# Cone separation at a reflective mask and anamorphic demagnification

A reflective mask is lit and viewed from the same side. With the pupil filled, the incident and reflected cones stay apart if and only if $\sin\theta\ge \mathrm{NA}/M_y$. Here $\theta$ is the chief ray angle at the mask, NA the numerical aperture at the wafer, and $M_y$ the demagnification in the plane of incidence. Above the aperture given by (11) below, a further requirement, on the size of the field, turns this bound into a need for two different demagnifications.

## Beside the statement: what is assumed

The mask lies in the plane $z=0$, and the optics lie in $z>0$. Light of wavelength $\lambda$ travels in vacuum, and $k=2\pi/\lambda$. The chief ray is the reflected ray that reaches the wafer along the wafer normal. It leaves the mask at the angle $\theta$ to the mask normal, in a plane turned by the azimuth $\psi$ from the $y$–$z$ plane. Its direction cosines along $x$ and $y$ are

$$p_0=s\sin\psi,\qquad q_0=s\cos\psi,\qquad s=\sin\theta>0 .$$

The results hold under five premises.

1. **Mask.** The unpatterned mask reflects specularly. A pattern of period $\Lambda$ adds whole multiples of $\lambda/\Lambda$ to the direction cosine along its direction of periodicity (the grating equation). The amplitudes of the orders are left open.
2. **Imaging.** Write the reflected field at the mask as $U(x,y)\,e^{ik(p_0x+q_0y)}$. The field at the wafer point $(x',y')$ is proportional to $U(-M_xx',-M_yy')$, apart from the plane waves that the aperture removes. The demagnifications $M_x$ and $M_y$ are positive, and the minus signs denote an inverted image.
3. **Aperture.** The wafer receives the plane waves whose direction cosines obey $p'^2+q'^2\le\mathrm{NA}^2$. All of them are propagating waves on the mask side too.
4. **Illumination.** The specularly reflected illumination fills a centred disc of this aperture, of radius $\sigma\,\mathrm{NA}$ with $0<\sigma\le1$. Full filling means $\sigma=1$.
5. **Mirrors.** The last illuminator mirror and the first projection mirror are distinct and opaque. There is no beam splitter, and no ray of either cone may be blocked.

## At "incident and reflected cones": one chart for both

Rays that travel in opposite senses can be compared by the lines they occupy. Label each ray through a mask point by the unit vector that points from that point along the ray into $z>0$. Its transverse part $\mathbf u=(p,q)$ fixes the label, and $|\mathbf u|$ is the sine of the angle to the normal.

A reflected ray travels along its label, and an incident ray travels against it. An incident ray labelled $\mathbf u$ therefore has the transverse direction cosines $-\mathbf u$. Specular reflection keeps these and reverses the $z$ component, so the reflected ray has the label $-\mathbf u$. On this chart, reflection is inversion through the origin, and the origin is the mask normal.

## At "the aperture at the mask is NA/M": around which centre

Take one reflected plane wave, $e^{ik(px+qy)}$. Its contribution to $U$ is $e^{ik[(p-p_0)x+(q-q_0)y]}$. By premise 2 it arrives at the wafer as

$$e^{-ik[M_x(p-p_0)x'+M_y(q-q_0)y']} .$$

The coefficients of $ikx'$ and $iky'$ are the direction cosines at the wafer:

$$p'=-M_x(p-p_0),\qquad q'=-M_y(q-q_0). \tag{1}$$

This is the sine condition for a tilted chief ray. The demagnification multiplies differences of direction cosines, measured from the chief ray. Inserting (1) into premise 3 gives the set $\mathcal A$ of accepted rays:

$$\frac{(p-p_0)^2}{a_x^2}+\frac{(q-q_0)^2}{a_y^2}\le1,\qquad a_x=\frac{\mathrm{NA}}{M_x},\quad a_y=\frac{\mathrm{NA}}{M_y}. \tag{2}$$

A circular aperture at the wafer thus corresponds to an ellipse at the mask, with its shorter axis in the direction of the larger demagnification.

By premise 4 the specular light fills this ellipse shrunk by $\sigma$ about its centre. Inverting the shrunken ellipse through the origin gives the set $\mathcal I$ of incident rays:

$$\frac{(p+p_0)^2}{a_x^2}+\frac{(q+q_0)^2}{a_y^2}\le\sigma^2 . \tag{3}$$

The set $\mathcal A$ keeps its full size when $\sigma<1$, because a pattern of suitable period and orientation diffracts light into any part of it.

## At "must not overlap": what forbids it

Suppose that a label lies inside both $\mathcal I$ and $\mathcal A$. Along this half-line an incident ray comes from the last illuminator mirror, and a reflected ray has to reach the first projection mirror. By premise 5 these are different opaque surfaces, so one of them is nearer to the mask.

If the illuminator mirror is nearer, it intercepts the reflected ray. If the projection mirror is nearer, it intercepts the incident ray. The same holds for all neighbouring labels, so a finite solid angle is lost, contrary to premise 5. The cones are therefore called *separated* when $\mathcal I$ and $\mathcal A$ have no interior point in common. Touching at the rim counts as the limiting case.

## At the inequality: the proof in both directions

Stretch the chart to the coordinates $(p/a_x,\;q/a_y)$. This map is one-to-one and continuous in both directions, so it neither creates nor removes an overlap. It turns $\mathcal A$ into a disc of radius 1 centred at $\mathbf c=(p_0/a_x,\;q_0/a_y)$, and $\mathcal I$ into a disc of radius $\sigma$ centred at $-\mathbf c$. The centres are $2d$ apart, where

$$d=|\mathbf c|=\frac{\sin\theta}{\mathrm{NA}}\sqrt{M_x^2\sin^2\psi+M_y^2\cos^2\psi}. \tag{4}$$

If the discs share an interior point, the triangle inequality gives $2d<1+\sigma$. Conversely, let $2d<1+\sigma$, and take the point that divides the segment from $\mathbf c$ to $-\mathbf c$ in the ratio $1:\sigma$. Its distances from the two centres are $2d/(1+\sigma)<1$ and $2d\sigma/(1+\sigma)<\sigma$, so it lies inside both discs. The cones are thus separated if and only if $2d\ge1+\sigma$, that is,

$$\sin\theta\,\sqrt{M_x^2\sin^2\psi+M_y^2\cos^2\psi}\;\ge\;\frac{1+\sigma}{2}\,\mathrm{NA}. \tag{5}$$

For full filling and a chief ray in the $y$–$z$ plane ($\sigma=1$, $\psi=0$), this becomes

$$\boxed{\;\sin\theta\ge\frac{\mathrm{NA}}{M_y}\quad\Longleftrightarrow\quad M_y\ge M_{\min}=\frac{\mathrm{NA}}{\sin\theta}\;} \tag{6}$$

No factor of 2 survives, because the centres are $2s$ apart and each cone takes up $a_y$ of that distance. At full filling the condition reads $d\ge1$, which says that the mask normal does not lie inside the accepted cone.

For $\sigma=1$ and $d<1$ the discs share a lens. It consists of two segments, each cut from a unit disc at the distance $d$ from its centre. The stretch preserves ratios of areas, so the shared fraction of the pupil area is

$$\eta=\frac{2}{\pi}\int_d^1 2\sqrt{1-t^2}\,dt=\frac{2}{\pi}\left(\arccos d-d\sqrt{1-d^2}\right). \tag{7}$$

## At "in that direction alone": why the other axis drops out

For $\psi=0$ and $\sigma=1$, every accepted ray has $q\ge s-a_y$, and every incident ray has $q\le-(s-a_y)$. When (6) holds, the line $q=0$ runs between the two ellipses whatever their width $a_x$. Separation then places no bound on $M_x$.

For a turned chief ray, $M_x$ enters (5). Let $\sigma=1$ and $M_x<M_{\min}\le M_y$. Squaring (5) and putting $\sin^2\psi=1-\cos^2\psi$ gives

$$\cos^2\psi\ \ge\ \frac{M_{\min}^2-M_x^2}{M_y^2-M_x^2}. \tag{8}$$

At $M_y=M_{\min}$ the right side is 1, and the plane of incidence cannot be turned at all. A larger $M_y$ opens a range of azimuths. From here on $\psi=0$, and $\sigma=1$ unless $\sigma$ is written.

## At "half-angle of the cone": sines and angles

By (2), the two edge rays in the plane of incidence leave at the angles

$$\theta_\pm=\arcsin(s\pm a_y). \tag{9}$$

They are symmetric about the chief ray in their sines. The arcsine is strictly convex between 0 and 1, so for separated cones $\theta_+-\theta>\theta-\theta_-$. At the limit $a_y=s$ the inner ray runs along the normal, and the outer ray leaves at $\arcsin(2\sin\theta)$, which exceeds $2\theta$.

A right circular cone of half-angle $\alpha$ about the chief ray clears the normal when $\theta\ge\alpha$. With $\sin\alpha=a_y$ this reproduces (6), but it describes a different set of rays. Its edge rays span $\sin(\theta+\alpha)-\sin(\theta-\alpha)=2a_y\cos\theta$ in $q$, which falls short of the span required by (2) by the factor $\cos\theta$.

## At the equals sign: a field of finite width

Condition (6) concerns one mask point. Now let a strip $|y|\le\ell/2$ be lit, with the same chief ray at each point, and let $s>a_y$. A ray from $y_0$ reaches the height $z$ at

$$y=y_0+\frac{z\,q}{\sqrt{1-p^2-q^2}} .$$

Within $\mathcal A$ the slope is at least $q/\sqrt{1-q^2}$, which grows with $q$. Its least value is therefore $\tan\theta_-$, taken on the inner edge ray. The accepted beam occupies $y\ge-\ell/2+z\tan\theta_-$. By inversion, the incident beam occupies $y\le\ell/2-z\tan\theta_-$. These two boundaries cross at

$$z_0=\frac{\ell}{2\tan\theta_-}, \tag{10}$$

and above this height a gap opens between the beams. As $M_y$ falls to $M_{\min}$, $\theta_-$ tends to zero and $z_0$ diverges. For the beams of a finite strip to part at a finite height, (6) must hold as a strict inequality.

## At "hence anamorphic": the missing premise

Equal demagnifications $M_x=M_y\ge M_{\min}$ satisfy (6), so separation by itself does not call for anamorphic optics. Add a sixth premise: the patterned area of the mask has the fixed size $L_x\times L_y$, and its image must be at least $W_x$ wide along $x$. The lit strip is scanned along $y$ to cover the length $L_y$.

The wafer field measures $(L_x/M_x)\times(L_y/M_y)$, so the new premise demands $M_x\le L_x/W_x$. A common demagnification must lie between $M_{\min}$ and $L_x/W_x$. Such a value exists if and only if

$$\mathrm{NA}\le\mathrm{NA}_{\mathrm{iso}}=\frac{L_x}{W_x}\sin\theta . \tag{11}$$

Above this aperture,

$$M_y\ge\frac{\mathrm{NA}}{\sin\theta}>\frac{L_x}{W_x}\ge M_x ,$$

and the optics must be anamorphic. The field length is then at most $L_y\sin\theta/\mathrm{NA}$. The field area is larger by the factor $M_y/M_x$ than that of a system with the demagnification $M_y$ in both directions.

## At "the resolution is unchanged": on which side

Take a mask grating of period $\Lambda$ along $y$ whose zeroth order does not vanish. The limiting periods below refer to such gratings. The zeroth order passes by premise 4, and a modulated image needs at least one other order to pass with it. Since $\mathcal A$ is convex, a first order passes whenever a higher order does. The largest shift in $q$ that leads from a specular ray to an accepted ray is $(1+\sigma)a_y$. The limiting period on the mask is therefore

$$\Lambda_y=\frac{\lambda}{(1+\sigma)a_y}=M_y\,\frac{\lambda}{(1+\sigma)\mathrm{NA}} . \tag{12}$$

The same argument gives $\Lambda_x$, with $M_x$ in place of $M_y$. Dividing each by its demagnification gives the same limiting period at the wafer in both directions, $\lambda/[(1+\sigma)\mathrm{NA}]$.

For $\psi=0$, condition (5) reads $(1+\sigma)a_y\le2\sin\theta$. With (12) it becomes

$$\Lambda_y\ge\frac{\lambda}{2\sin\theta}. \tag{13}$$

For these gratings the chief ray angle thus sets a floor on the mask period along $y$ that depends on neither NA nor $\sigma$. Once this floor is reached, a finer period at the wafer requires a larger $M_y$.

## At "the largest angle on the mask": it can lie out of plane

Although $M_x$ drops out of (6), it affects the angles that the mask must reflect. The function $|\mathbf u|^2$ is convex, so its maximum over $\mathcal A$ lies on the rim, where $p=a_x\cos\varphi$ and $q=s+a_y\sin\varphi$. With $t=\sin\varphi$ and $D=a_x^2-a_y^2$,

$$|\mathbf u|^2=f(t)=a_x^2+s^2+2sa_yt-Dt^2 ,$$

$$f(1)-f(t)=(1-t)\,[\,2sa_y-D(1+t)\,].$$

If $D\le sa_y$, this difference is non-negative for $-1\le t\le1$, and the steepest ray is the outer edge ray at $\theta_+$. If $D>sa_y$, the parabola $f$ has its vertex at $t=sa_y/D$, inside the interval. Its value there is $a_x^2+s^2+s^2a_y^2/D=a_x^2(1+s^2/D)$. Hence

$$\sin\theta_{\max}=\begin{cases}s+a_y, & D\le sa_y,\\[4pt] a_x\sqrt{1+s^2/D}, & D>sa_y .\end{cases} \tag{14}$$

In the second case the steepest rays lie on either side of the plane of incidence. Since $\mathcal I$ is the inverse of $\mathcal A$ through the origin, $\theta_{\max}$ is also the largest angle of incidence. Premise 3 requires the right side of (14) to be less than 1.

## Numerical illustration: NA = 0.75 at a chief ray angle of 6°

Take a wavelength of 13.5 nm, full filling and $\psi=0$. Then $\sin\theta$ is 0.1045, and (6) gives a minimum demagnification of **7.18** in the plane of incidence.

For a model scanner, assume a patterned mask area of 104 mm along $x$ by 132 mm along $y$, a required field width of 26 mm, and a lit strip 8 mm wide at the mask. The results that rest on these assumed values are the model's. Equation (11) allows equal demagnifications up to an aperture of 0.418, so at 0.75 the model must be anamorphic.

Assume the demagnification 4 along $x$, the largest that the field width allows. Along $y$ assume 8, the smallest whole number above $M_{\min}$. The table compares this pair with the two isotropic choices.

| $M_x$, $M_y$ | $a_x$ | $a_y$ | $s-a_y$ | Separated | Wafer field (mm × mm) | $\theta_{\max}$ |
|---|---|---|---|---|---|---|
| 4, 4 | 0.188 | 0.188 | −0.0830 | no | 26 × 33 | 17.0° |
| 8, 8 | 0.0938 | 0.0938 | 0.0108 | yes | 13 × 16.5 | 11.4° |
| 4, 8 | 0.188 | 0.0938 | 0.0108 | yes | 26 × 16.5 | 12.9° |

In the first row the cones share 32.9 % of the pupil area, by (7). Separating them at this demagnification would take a filling $\sigma$ of at most 0.115, by (5). At full filling it would take a chief ray angle of at least 10.8°, which puts the outer edge ray at 22.0° or more. The second row separates the cones, but its field is narrower than required.

Compared with the aperture $\mathrm{NA}_{\mathrm{iso}}$ = 0.418, the aperture NA = 0.75 keeps the cones overlapping up to a larger demagnification, as the plot of the shared fraction (7) against $M_y$ shows for $\theta$ = 6°, full filling and $\psi=0$. At the smaller aperture the overlap vanishes just at $L_x/W_x$ = 4, the largest common demagnification that the field width allows. At the larger one it persists up to $M_{\min}$ = 7.18, so $M_y$ must exceed every allowed $M_x$.

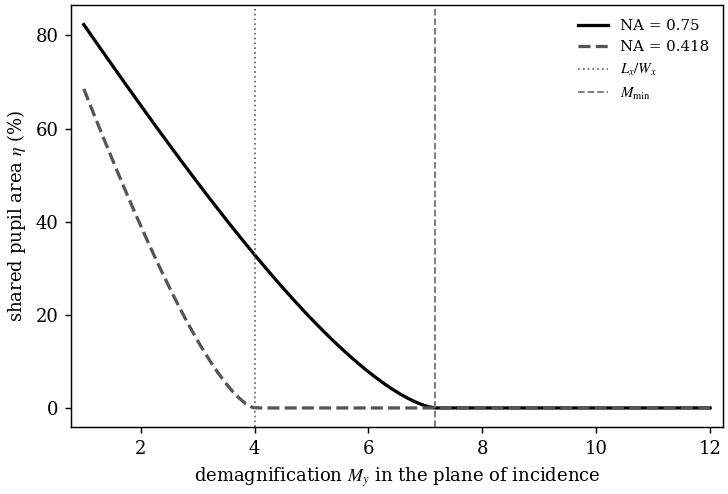

In the third row the edge rays in the plane of incidence leave at 0.618° and 11.4°. Here $D>sa_y$, so the steepest rays, at 12.9°, lie outside that plane. By (10) the two beams part 371 mm above the mask. By (8) the cones at a mask point stay separated while the plane of incidence is turned by up to 30.7°.

The limiting period at the wafer is 9 nm in both directions. On the mask it corresponds to 36 nm along $x$ and 72 nm along $y$, the latter above the floor of 64.6 nm set by (13). Of the three rows, the anamorphic pair is the one that meets both cone separation and the required field width.